# Latent heats from a silicon–germanium tie line at 1250 K

I want the two latent heats of a model Si–Ge alloy, with their errors, from the compositions of a melt and a crystal that coexist at one temperature. A second tie line then serves as a test of the model.

## The ideal lens

I hold the pressure fixed and take two bulk phases, liquid ($l$) and solid ($s$), each an ideal solution. Throughout, $x$ is the mole fraction of silicon and $R$ is the gas constant. Pure component $i$ melts at $T_i$, with $T_{\rm Ge}<T_{\rm Si}$, and has a molar latent heat $L_i>0$. I take $L_i$ and the entropy of fusion $L_i/T_i$ to be independent of temperature. The chemical potentials of the pure phases then differ by

$$\mu^\circ_{i,l}-\mu^\circ_{i,s}=L_i\left(1-\frac{T}{T_i}\right).$$

The molar Gibbs energy of phase $\varphi$ is

$$g_\varphi=x\,\mu^\circ_{{\rm Si},\varphi}+(1-x)\,\mu^\circ_{{\rm Ge},\varphi}+RT\left[x\ln x+(1-x)\ln(1-x)\right].$$

Its curvature $RT/[x(1-x)]$ is positive, so a common tangent to $g_l$ and $g_s$ gives the stable two-phase state. The intercepts of a tangent at $x=1$ and $x=0$ are the chemical potentials $\mu^\circ_{{\rm Si},\varphi}+RT\ln x$ and $\mu^\circ_{{\rm Ge},\varphi}+RT\ln(1-x)$. Equating each between the phases, I get

$$\frac{x_s}{x_l}=q_{\rm Si},\qquad \frac{1-x_s}{1-x_l}=q_{\rm Ge},\qquad q_i=\exp\left[\frac{L_i}{R}\left(\frac1T-\frac1{T_i}\right)\right].\tag{1}$$

Thus $q_i$ is the equilibrium segregation coefficient of component $i$. The two fractions in the solid sum to one, so $q_{\rm Si}x_l+q_{\rm Ge}(1-x_l)=1$, and

$$x_l=\frac{1-q_{\rm Ge}}{q_{\rm Si}-q_{\rm Ge}},\qquad x_s=q_{\rm Si}\,x_l.\tag{2}$$

Between the melting points $q_{\rm Si}>1>q_{\rm Ge}>0$, which gives $0<x_l<x_s<1$. At $T_{\rm Ge}$ I have $q_{\rm Ge}=1$ and both fractions vanish; at $T_{\rm Si}$ I have $q_{\rm Si}=1$ and both equal one. Outside this interval the two $q_i$ lie on the same side of one, and no weighted mean of them can equal one. Liquidus and solidus therefore enclose a lens that closes at the two melting points.

## The readings

These readings are made for the exercise and rounded as data would be.

| Tie line | $T$ (K) | $x_l$ | $x_s$ |
|---|---|---|---|
| first | 1250 | 0.044 | 0.148 |
| second | 1450 | 0.361 | 0.654 |

For the model's melting points I assume $T_{\rm Si}$ = 1690 K and $T_{\rm Ge}$ = 1210 K. I also assume independent Gaussian errors of zero mean, with standard deviation $\sigma_x$ = 0.002 for each composition and $\sigma_T$ = 1 K for each temperature, the melting points included. The latent heats I infer belong to this model and are not measured properties of silicon or germanium.

## Inverting the first tie line

Each boundary in (2) depends on both latent heats, but the ratios in (1) separate them. I define

$$a_{\rm Si}=\ln\frac{x_s}{x_l},\qquad a_{\rm Ge}=\ln\frac{1-x_s}{1-x_l},\qquad u_i=\frac1T-\frac1{T_i}=\frac{T_i-T}{T\,T_i},$$

and obtain

$$L_i=\frac{R\,a_i}{u_i}.\tag{3}$$

For $0<x_l<x_s<1$ and $T_{\rm Ge}<T<T_{\rm Si}$, both $a_{\rm Si}$ and $u_{\rm Si}$ are positive, while both $a_{\rm Ge}$ and $u_{\rm Ge}$ are negative. Any such tie line thus determines one pair of positive latent heats.

At 1250 K the readings give $q_{\rm Si}$ = 3.36 and $q_{\rm Ge}$ = 0.891, hence $a_{\rm Si}$ = 1.213 and $a_{\rm Ge}$ = −0.1152. Equation (3) returns $L_{\rm Si}$ = 48.4 kJ/mol and $L_{\rm Ge}$ = 36.2 kJ/mol.

## Carrying the errors through

I work to first order in the errors. From (3), $d\ln L_i=da_i/a_i-du_i/u_i$, with $du_i=-dT/T^2+dT_i/T_i^2$. Written out,

$$d\ln L_{\rm Si}=\frac1{a_{\rm Si}}\left(\frac{dx_s}{x_s}-\frac{dx_l}{x_l}\right)+\theta_{\rm Si},\tag{4}$$

$$d\ln L_{\rm Ge}=\frac1{a_{\rm Ge}}\left(\frac{dx_l}{1-x_l}-\frac{dx_s}{1-x_s}\right)+\theta_{\rm Ge},\tag{5}$$

where the temperature errors enter through

$$\theta_i=\frac1{T_i-T}\left(\frac{T_i}{T}\,dT-\frac{T}{T_i}\,dT_i\right).\tag{6}$$

Let $e_{ik}$ be the change in $\ln L_i$ when input $k$ rises by one standard deviation. For the first tie line, (4)–(6) give:

| Input raised | $e_{{\rm Si},k}$ (%) | $e_{{\rm Ge},k}$ (%) |
|---|---|---|
| $x_l$ | -3.75 | -1.82 |
| $x_s$ | 1.11 | 2.04 |
| $T$ | 0.31 | -2.42 |
| $T_{\rm Si}$ | -0.17 | 0 |
| $T_{\rm Ge}$ | 0 | 2.58 |

Because the inputs are independent, products of different errors average to zero. The relative standard errors $s_i$ and the correlation coefficient $\rho$ are then

$$s_i^2=\sum_k e_{ik}^2,\qquad \rho=\frac{\sum_k e_{{\rm Si},k}\,e_{{\rm Ge},k}}{s_{\rm Si}\,s_{\rm Ge}}.$$

I find $s_{\rm Si}$ = 3.9 % and $s_{\rm Ge}$ = 4.5 %, so the first tie line yields

- $L_{\rm Si}$ = (48.4 ± 1.9) kJ/mol,
- $L_{\rm Ge}$ = (36.2 ± 1.6) kJ/mol,

with $\rho$ = 0.48. The correlation is positive because raising $x_s$ or lowering $x_l$ increases both latent heats, and this outweighs the opposite shifts caused by an error in $T$.

The two errors have different sources. For silicon, the liquid composition supplies 91 % of the variance, through the factor $1/x_l$ in (4). For germanium, the two temperatures supply 63 %, because (6) divides by the distance from the melting point, here 40 K.

An offset $\delta$ shared by $T$ and $T_i$ behaves differently from independent errors. Setting $dT=dT_i=\delta$ in (6), I find that the denominator cancels:

$$\theta_i=\left(\frac1T+\frac1{T_i}\right)\delta.$$

A shared offset of 1 K changes $L_{\rm Ge}$ by 0.16 %, against 2.42 % in magnitude for the same error in $T$ alone. Reading the tie line and the germanium melting point on one thermometer therefore keeps that thermometer's offset from being amplified.

## Testing the model with the second tie line

Two compositions fix two parameters and leave no residual, so the first tie line cannot test ideality. With its latent heats, (2) predicts $x_l$ = 0.369 and $x_s$ = 0.652 at 1450 K. The predicted liquidus misses the reading by more than $3\sigma_x$. To judge this I must include the errors that the prediction inherits.

I do so by inverting the second tie line separately and marking its results with primes. Equations (3)–(6) give

- $L'_{\rm Si}$ = (50.4 ± 0.6) kJ/mol,
- $L'_{\rm Ge}$ = (37.3 ± 0.5) kJ/mol.

If the model holds, the differences $D_i=\ln(L'_i/L_i)$ have zero mean. Each tie line has its own errors in $x_l$, $x_s$ and $T$, but the melting points are shared, so their contributions subtract before being squared. The covariance matrix of the $D_i$ is

$$C_{ij}=\sum_{k\in\{x_l,x_s,T\}}\left(e_{ik}e_{jk}+e'_{ik}e'_{jk}\right)+\delta_{ij}\left(e'_{i,T_i}-e_{i,T_i}\right)^2,$$

where $\delta_{ij}$ is the Kronecker symbol. I obtain $D_{\rm Si}$ = (4.1 ± 4.1) % and $D_{\rm Ge}$ = (2.9 ± 4.3) %, with correlation coefficient 0.51.

The statistic $\chi^2=D^{\mathsf T}C^{-1}D$ is the squared radius of two independent standard Gaussian variables. The probability of exceeding a given value is therefore

$$P=\int_{\chi}^{\infty} r\,e^{-r^2/2}\,dr=e^{-\chi^2/2}.$$

Here $\chi^2$ = 1.04 and $P$ = 0.60. Both tie lines are thus consistent, within the assumed errors, with one ideal lens of constant latent heats. The tie line at 1450 K fixes that lens more tightly: its relative errors are smaller than those at 1250 K by a factor of 3.2 for silicon and 3.6 for germanium.

The lens fixed by the first tie line alone passes close to both readings at 1450 K and closes at the assumed melting points, 1210 K and 1690 K. Its boundaries are the liquidus and solidus of (2), drawn with $L_{\rm Si}$ = 48.4 kJ/mol and $L_{\rm Ge}$ = 36.2 kJ/mol. They meet the readings at 1250 K by construction, so only the upper pair of points tests the model.

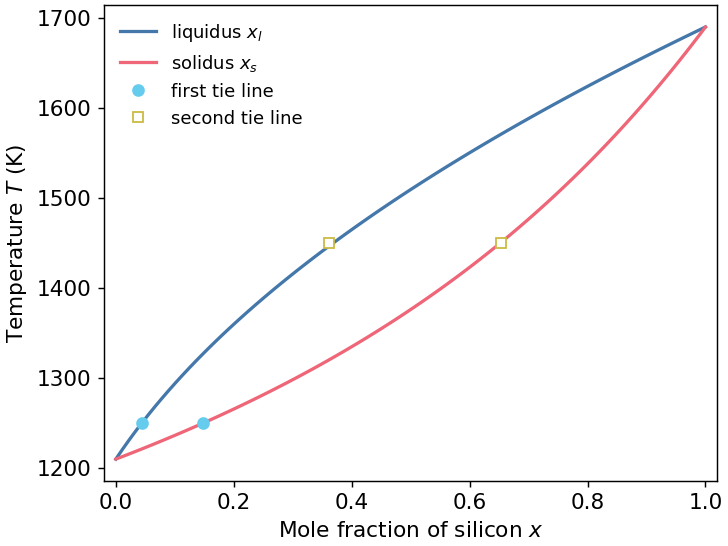

